Disorder in an alloy mixes Bloch states of different primitive wavevectors. The smallest model has two such states, separated by a gap $\Delta$ and coupled by $\lambda u$, with $u=1$ eV. $W$ is the weight that the lower eigenstate carries at the other wavevector. Second-order perturbation theory gives $W=(\lambda u/\Delta)^2$; the solid curves come from exact diagonalization.

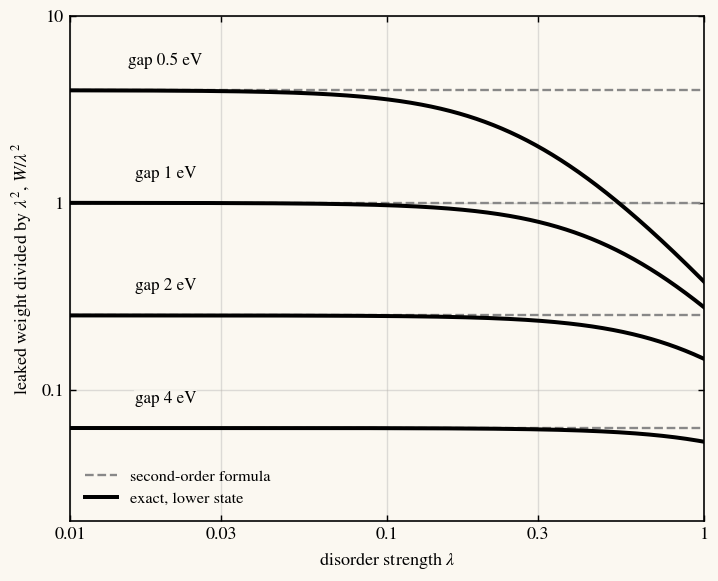

**1. Where would the plateau for a 3 eV gap lie?**

Each doubling of the gap lowers the plateau to a quarter, so its height goes as $1/\Delta^2$. For 3 eV it is $1/9\approx0.11$, just above the 0.1 gridline.

**2. At what $\lambda$ does second order overstate the leakage twofold?**

On the top curve, find where the solid line has dropped to half its dashed partner: it happens at a labelled vertical gridline. The exact $W$ depends only on $\lambda u/\Delta$, so this point shifts right in proportion to the gap. For 2 eV it sits at four times that $\lambda$, beyond the right edge.

**3. Another pair has a coupling of 0.15 eV and a gap of 0.30 eV. How much weight leaks?**

Only the ratio, 0.5, matters. The 2 eV curve has the same ratio at $\lambda=1$, where the plotted height is $W$ itself. Its right end gives about 0.15, while second order predicts 0.25.

**4. At $\lambda=1$, how far could the leakage rise if the 0.5 eV gap were halved again?**

Second order promises another factor of four. But compare the right ends of the top two solid curves: their fourfold separation has shrunk to a factor of about 1.4. Once coupling dominates, the eigenstates approach equal mixtures and $W$ approaches $1/2$, whatever the gap. The new curve must therefore end between the top curve's endpoint and 0.5. This ceiling belongs to two levels; in a real alloy, further states can take weight too.